# The four-point probe with penetrating current tips

## The model and the claim

**Student:** The four-point formula $\rho=2\pi sV/I$ treats all four contacts as points on the surface. If the current tips sink into the sample, the current enters below the surface. What does that do to the reading?

**Lecturer:** To answer that we need a definite model. The sample fills the half-space $z>0$, with $z$ the depth. It is homogeneous, isotropic and ohmic, with resistivity $\rho$, and the current is steady. The surface $z=0$ is insulating. Four tips stand on the $x$ axis at $x=0$, $s$, $2s$ and $3s$, and we number them 1 to 4. Tip 1 feeds in a current $I>0$, and tip 4 withdraws it.

Each current tip is a line of zero radius, perpendicular to the surface and reaching to the depth $p$. It exchanges current with the sample uniformly along its length, so the current per unit depth leaving tip 1 is

$$\lambda(z)=\begin{cases}I/p, & 0<z<p,\\ 0, & z>p.\end{cases}$$

Tips 2 and 3 draw no current, leave the field undisturbed and read the potential at $z=0$. The voltage $V$ is the potential of tip 2 minus that of tip 3. I claim that

$$\frac{V}{I}=\frac{\rho}{\pi p}\left[\operatorname{asinh}\frac{p}{s}-\operatorname{asinh}\frac{p}{2s}\right].\tag{1}$$

**Student:** Before you solve anything, tell me which equation you are solving.

**Lecturer:** Take tip 1 alone, with its current flowing off to infinity, and call its potential $\varphi$. Ohm's law gives the current density $\mathbf J=-\nabla\varphi/\rho$. Charge conservation makes $\nabla\cdot\mathbf J$ equal to the current injected per unit volume. With $r=\sqrt{x^2+y^2}$ the distance from the axis of the tip and $\delta$ the Dirac delta function,

$$\nabla^2\varphi=-\rho\,\lambda(z)\,\delta(x)\,\delta(y),\qquad \left.\frac{\partial\varphi}{\partial z}\right|_{z=0}=0\quad(r>0),\tag{2}$$

and $\varphi\to0$ far from the tip. Near the origin, where the tip meets the surface, we require $|\varphi|$ to be bounded by a constant times $\ln(p/r)$. This excludes an additional point source there.

**Student:** But the current doesn't flow off to infinity. It leaves through tip 4.

**Lecturer:** The problem is linear, so we add the same solution with the opposite sign, centred on tip 4. The two currents to infinity cancel. Tip 2 lies at a distance $s$ from the source and $2s$ from the sink, so its potential is $\varphi(s,0)-\varphi(2s,0)$, where the arguments are $r$ and $z$. For tip 3 the distances are exchanged and the potential has the opposite sign. Therefore

$$V=2\,[\varphi(s,0)-\varphi(2s,0)].\tag{3}$$

**Student:** And if two methods give two different functions that both satisfy (2)?

**Lecturer:** They cannot. The difference of two solutions has no source, has zero normal derivative on the surface and vanishes at infinity. Continued as an even function of $z$, it is harmonic everywhere except possibly at the origin. In its expansion in spherical harmonics about that point, any singular term would grow at least as the inverse of the distance, which the logarithmic bound excludes. So the difference is harmonic in all space and, since it vanishes at infinity, bounded. By Liouville's theorem a bounded harmonic function in all space is constant, and this constant is zero. Any construction that meets all the conditions is therefore the solution.

## First route: point sources and their images

**Lecturer:** Begin with a point source of current $dI$ in an unbounded medium of resistivity $\rho$. By symmetry the current spreads evenly over spheres, so at a distance $R$ the current density is $dI/(4\pi R^2)$ and the field is $\rho\,dI/(4\pi R^2)$. Integrating the field from $R$ to infinity gives

$$d\varphi=\frac{\rho\,dI}{4\pi R}.$$

Put this source on the axis at the depth $z'$.

**Student:** Then it drives current through the plane $z=0$, which you declared insulating.

**Lecturer:** So we add a second source of the same strength and the same sign at $-z'$:

$$d\varphi=\frac{\rho\,dI}{4\pi}\left[\frac{1}{\sqrt{r^2+(z-z')^2}}+\frac{1}{\sqrt{r^2+(z+z')^2}}\right].\tag{4}$$

At $z=0$ the $z$ derivative of the first term in the bracket is $z'/(r^2+z'^2)^{3/2}$, and that of the second is its negative. They cancel, and no current crosses the plane. The image lies outside the sample, so it adds no source to (2) in the region $z>0$.

**Student:** You have doubled the current, though. Two sources put out $2\,dI$.

**Lecturer:** They put it into the whole of space. No current crosses $z=0$, so the current of the real source stays in the sample, and that of the image stays in the fictitious half. The sample receives $dI$.

Now divide the tip into elements with $dI=(I/p)\,dz'$ and add their contributions. The image terms continue the line from $z'=0$ to $z'=-p$, so the two terms of (4) combine into one integral:

$$\varphi(r,z)=\frac{\rho I}{4\pi p}\int_{-p}^{p}\frac{dz'}{\sqrt{r^2+(z-z')^2}}.\tag{5}$$

Substitute $z'-z=r\sinh t$. Then $dz'=r\cosh t\,dt$ and the square root equals $r\cosh t$, so the integrand reduces to $dt$. Taking the limits and using the fact that asinh is odd,

$$\varphi(r,z)=\frac{\rho I}{4\pi p}\left[\operatorname{asinh}\frac{p+z}{r}+\operatorname{asinh}\frac{p-z}{r}\right].\tag{6}$$

On the surface the two terms are equal:

$$\varphi(r,0)=\frac{\rho I}{2\pi p}\operatorname{asinh}\frac{p}{r}.\tag{7}$$

Put $r=s$ and $r=2s$ into (7) and use (3). The result is (1).

**Student:** Expression (7) diverges as $r\to0$. Why should I trust a voltage built from it?

**Lecturer:** The divergence lies on the source line, to which we gave zero radius. It is logarithmic, since $\operatorname{asinh}(p/r)$ approaches $\ln(2p/r)$ as $r\to0$. At fixed $r$, expression (6) is positive and decreases with depth, so it obeys the bound we required near the origin. Equation (3) needs the potential at $r=s$ and $r=2s$, where it is finite. The potentials of the current tips themselves do not enter $V$.

## Second route: cylindrical modes

**Student:** That argument needed the potential of a point source and a good guess for the image. Can you reach the result with neither?

**Lecturer:** Yes, by separation of variables. The source and the boundary are symmetric about the axis of the tip. For $r>0$ there is no source, and (2) becomes

$$\frac{\partial^2\varphi}{\partial r^2}+\frac1r\frac{\partial\varphi}{\partial r}+\frac{\partial^2\varphi}{\partial z^2}=0.$$

Try a product $f(r)Z(z)$. Then $Z''/Z$ must be a constant. The bounded solutions with $Z'(0)=0$ are $Z=\cos kz$, with real wavenumber $k$. For $k>0$ the radial factor obeys

$$f''+\frac{f'}{r}-k^2f=0,$$

whose solutions are the modified Bessel functions $I_0(kr)$ and $K_0(kr)$. The first grows without bound at large $r$, so we keep the second. Superposing the modes,

$$\varphi(r,z)=\int_0^\infty A(k)\,K_0(kr)\cos kz\,dk.\tag{8}$$

**Student:** Now the source has disappeared. What fixes $A(k)$?

**Lecturer:** The source returns as a condition on the axis. Surround the axis with a cylinder of radius $r$. The current through its wall per unit depth is

$$j(r,z)=-\frac{2\pi r}{\rho}\frac{\partial\varphi}{\partial r}=\frac{2\pi}{\rho}\int_0^\infty A(k)\,kr\,K_1(kr)\cos kz\,dk,$$

where I used $K_0'=-K_1$. As the cylinder shrinks, $j$ must tend to $\lambda(z)$. Since $krK_1(kr)\to1$ as $r\to0$, we require

$$\lambda(z)=\frac{2\pi}{\rho}\int_0^\infty A(k)\cos kz\,dk.$$

This is a Fourier cosine integral. The function $\lambda$ is piecewise smooth and absolutely integrable, so the inversion theorem applies, with its factor $2/\pi$:

$$A(k)=\frac{\rho}{\pi^2}\int_0^\infty\lambda(z)\cos kz\,dz=\frac{\rho I}{\pi^2}\,\frac{\sin kp}{kp}.\tag{9}$$

Insert this in (8) and use $2\sin kp\cos kz=\sin k(p+z)+\sin k(p-z)$. Then

$$\varphi(r,z)=\frac{\rho I}{2\pi^2p}\,[S(p+z)+S(p-z)],\qquad S(b)=\int_0^\infty K_0(kr)\,\frac{\sin kb}{k}\,dk.\tag{10}$$

**Student:** If you now identify $S$ by comparing with (6), the second derivation is worthless.

**Lecturer:** We evaluate it directly. Differentiating with respect to $b$ removes the factor $1/k$:

$$S'(b)=\int_0^\infty K_0(kr)\cos kb\,dk.$$

This is allowed because $K_0(kr)$ is positive and integrable over $k$: it has a logarithmic singularity at zero and decays exponentially at large $k$. For the Bessel function use the integral representation

$$K_0(kr)=\int_0^\infty e^{-kr\cosh t}\,dt.$$

The double integral converges absolutely, so by Fubini's theorem we may integrate over $k$ first. For $a>0$ the integral of $e^{-ak}\cos kb$ from zero to infinity is $a/(a^2+b^2)$. With $a=r\cosh t$, followed by the substitution $q=r\sinh t$,

$$S'(b)=\int_0^\infty\frac{r\cosh t\,dt}{r^2\cosh^2t+b^2}=\int_0^\infty\frac{dq}{q^2+r^2+b^2}=\frac{\pi}{2\sqrt{r^2+b^2}}.\tag{11}$$

Since $S(0)=0$, integration over $b$ gives

$$S(b)=\frac{\pi}{2}\operatorname{asinh}\frac{b}{r}.$$

Equation (10) now reproduces (6) at every depth. At the surface it gives $\varphi(r,0)=\rho I\,S(p)/(\pi^2p)$, and (3) turns this into

$$\frac VI=\frac{2\rho}{\pi^2p}\cdot\frac{\pi}{2}\left[\operatorname{asinh}\frac ps-\operatorname{asinh}\frac p{2s}\right],$$

which is (1).

**Student:** One step still bothers me. You took $r\to0$ inside an integral, and the integral that was left, with $\sin kp/(kp)$ in it, does not converge absolutely.

**Lecturer:** Then we check that step on the finished solution. Differentiating the closed form with respect to $r$ gives

$$j(r,z)=\frac{I}{2p}\left[\frac{p+z}{\sqrt{r^2+(p+z)^2}}+\frac{p-z}{\sqrt{r^2+(p-z)^2}}\right].\tag{12}$$

As $r\to0$ the first fraction tends to $1$. The second tends to $+1$ for $z<p$ and to $-1$ for $z>p$. Thus $j$ tends to $I/p$ along the tip and to zero beneath it, as required. Neither fraction exceeds $1$ in magnitude, so no concentrated current is hidden at the end of the tip.

The condition at infinity holds too. Because $S$ is odd, the bracket in (10) is the integral of $S'(b)$ from $z-p$ to $z+p$. By (11) that integral vanishes as the distance from the tip grows.

## The size of the error

**Student:** Equation (1) doesn't look much like $\rho/(2\pi s)$. How do I get the error from it?

**Lecturer:** Define the apparent resistivity as the value that the point-contact formula returns, $\rho_{\rm app}=2\pi sV/I$, and put $u=p/s$. Then (1) reads

$$\frac{\rho_{\rm app}}{\rho}=F(u)=\frac{2}{u}\left[\operatorname{asinh}u-\operatorname{asinh}\frac u2\right].\tag{13}$$

For $u<1$ use the series $\operatorname{asinh}u=u-u^3/6+3u^5/40-\dots$ for both terms in the bracket. Collecting powers of $u$ and multiplying by $2/u$ gives

$$F(u)=1-\frac{7}{24}u^2+\frac{93}{640}u^4-\dots$$

The point-contact formula is the limit $u\to0$, and for $p\ll s$

$$\frac VI\approx\frac{\rho}{2\pi s}\left[1-\frac{7}{24}\left(\frac ps\right)^2\right].\tag{14}$$

I shall call $\varepsilon=1-F$ the penetration error. A positive $\varepsilon$ means that the reading is too low.

**Student:** I expected an error of first order in the depth. And a few terms of a series don't tell me the sign for a deep tip, or how much you have dropped.

**Lecturer:** Go back to the integral (5), set $z=0$ and insert it in (3). This writes $F$ as an average over the depth of injection:

$$F=\frac1p\int_0^pG\!\left(\frac{z'^2}{s^2}\right)dz',\qquad G(v)=\frac{2}{\sqrt{1+v}}-\frac{2}{\sqrt{4+v}}.\tag{15}$$

The distance from a buried element to a voltage tip contains the depth through its square. That is why there is no term of first order.

For the sign, differentiate $G$ repeatedly. Each differentiation multiplies both terms by the same negative number and lowers both powers by one. Since $1+v<4+v$, the first term remains the larger in magnitude, and the $n$th derivative has the sign $(-1)^n$ for all $v\ge0$. In particular $G$ is positive and falls from $G(0)=1$. Hence $0<F<1$, and the reading is too low for every $p>0$.

For the remainder, use $G'(0)=-7/8$ and $G''(0)/2=93/128$. The second derivative is positive and the third is negative, so Taylor's theorem with the Lagrange remainder gives, for $v>0$,

$$1-\frac78v<G(v)<1-\frac78v+\frac{93}{128}v^2.$$

Along the tip, $v=z'^2/s^2$ has the mean $u^2/3$, and $v^2$ has the mean $u^4/5$. Averaging the inequalities therefore gives

$$\frac7{24}u^2-\frac{93}{640}u^4<\varepsilon<\frac7{24}u^2.\tag{16}$$

These bounds hold for every $u>0$, including values at which the series diverges.

**Student:** Put in numbers. My probe has a pitch of 10 µm and penetrates 0.5 µm into thick aluminium.

**Lecturer:** We model the aluminium as the half-space defined at the start. The resistivity cancels from (13), so the relative error needs no material constant. With $u$ = 0.050, equation (13) gives an error of 0.07283 %, and the quadratic term gives 0.07292 %. By (16) the two differ by less than 9.1 × 10⁻⁷ as a fraction of $\rho$. To correct the reading, multiply $\rho_{\rm app}$ by $1/F$ = 1.000729.

For a voltage we need a resistivity. Take a model metal with an assumed $\rho$ of 3 × 10⁻⁸ Ω m and a current of 10 mA. Point contacts would give 4.7746 µV, and (1) gives 4.7712 µV. The model's voltage is lower by 3.48 nV.

At the same pitch the error and its bounds grow with depth as follows.

| $p$ (µm) | $p/s$ | Lower bound in (16) (%) | $\varepsilon$ from (13) (%) | Upper bound in (16) (%) |
|---|---|---|---|---|
| 0.5 | 0.050 | 0.07283 | 0.07283 | 0.07292 |
| 2 | 0.20 | 1.143 | 1.144 | 1.167 |
| 5 | 0.50 | 6.383 | 6.502 | 7.292 |

The upper bound also gives a sufficient condition for meeting a tolerance $\varepsilon_0$, namely $p\le s\sqrt{24\varepsilon_0/7}$. For a tolerance of 1 % your probe may penetrate 1.85 µm.

How deep can the tips go before the quadratic term stops describing the error? The plot shows $\varepsilon$ from (13) and the two bounds in (16) against $p$ on logarithmic axes, at your pitch of 10 µm. Up to the tolerance of 1 % the three curves nearly coincide on a line of slope 2, but they part as $p$ approaches $s$: at $p=s$ the error is 20.0 %, while the quadratic term gives 29.2 %.

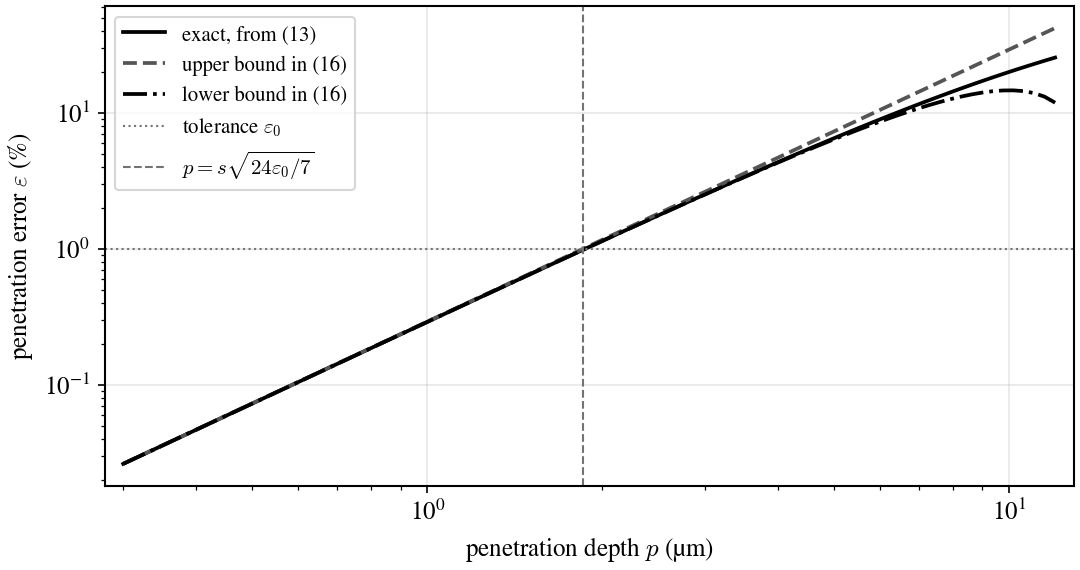

## What each route assumes

**Student:** Both routes gave the same answer. Did they rest on the same assumptions?

**Lecturer:** They share the physical premises, which are those behind (2) and (3):

1. The current is steady, and the medium is ohmic, homogeneous and isotropic.
2. The sample is a half-space with a flat insulating surface and no other boundary.
3. The four tips are collinear and equally spaced.
4. The current tips are perpendicular lines of zero radius and equal depth, with uniform injection.
5. The voltage tips read the undisturbed potential at the surface.

They differ in their mathematical inputs. The first route takes the potential of a point source in an unbounded medium as known. It needs the boundary to be a mirror plane, so that one image of the same sign cancels the normal current, and it needs superposition along the tip. It makes no use of the symmetry of the whole source about an axis, because each element is paired with its own image.

The second route uses neither the point-source potential nor an image source. It needs the problem to separate in $r$ and $z$, and for that we used a source lying on an axis perpendicular to the surface. It also needs a cosine transform of $\lambda$, the decay of the radial modes and the behaviour of $K_1$ at small argument. Its exchange of integrals was justified by absolute convergence, and its limit on the axis was confirmed by (12).

Both routes construct a solution, and both rely on the uniqueness argument to identify it as the solution.

**Student:** Then their agreement checks the mathematics and says nothing about the five premises. Suppose the injection isn't uniform. Do I still get $7/24$?

**Lecturer:** The coefficient depends on the distribution. Let $\lambda$ be any non-negative distribution on $0\le z\le p$ with total current $I$. The first route sums (4) with $dI=\lambda\,dz'$. The second inserts the general integral in (9) into (8) and applies (11). Both give

$$\varphi(r,0)=\frac{\rho}{2\pi}\int_0^p\frac{\lambda(z')\,dz'}{\sqrt{r^2+z'^2}}.$$

The average in (15) is now weighted by $\lambda/I$. Writing $\langle z'^2\rangle$ for the mean square depth with that weight, we have to leading order

$$\varepsilon\approx\frac78\,\frac{\langle z'^2\rangle}{s^2}.$$

Uniform injection has $\langle z'^2\rangle=p^2/3$, which gives the $7/24$. Since $G$ decreases, every such distribution has an error between zero and $1-G(u^2)$, the upper value being reached when all the current leaves from the end of the tip. For your probe that upper value is 0.218 %.

**Student:** And if the voltage tips sense the potential below the surface?

**Lecturer:** Restore uniform injection, and let both voltage tips read the undisturbed potential at a depth $d$. By (5), the ratio $\rho_{\rm app}/\rho$ is then the average of $G\big((d-z')^2/s^2\big)$ over $-p<z'<p$. The mean of $(d-z')^2$ over that interval is $d^2+p^2/3$, so for $p$ and $d$ both small compared with $s$

$$\varepsilon\approx\frac{7}{8}\,\frac{d^2+p^2/3}{s^2}.$$

For $d=p$, equation (6) gives $\rho_{\rm app}/\rho=F(2u)$. The leading error is then $7u^2/6$, four times the value for surface sensing, and for your probe $1-F(2u)$ is 0.290 %. The coefficient $7/24$ in (14), and the error of 0.0728 % that we found, belong to uniform injection combined with sensing at the surface.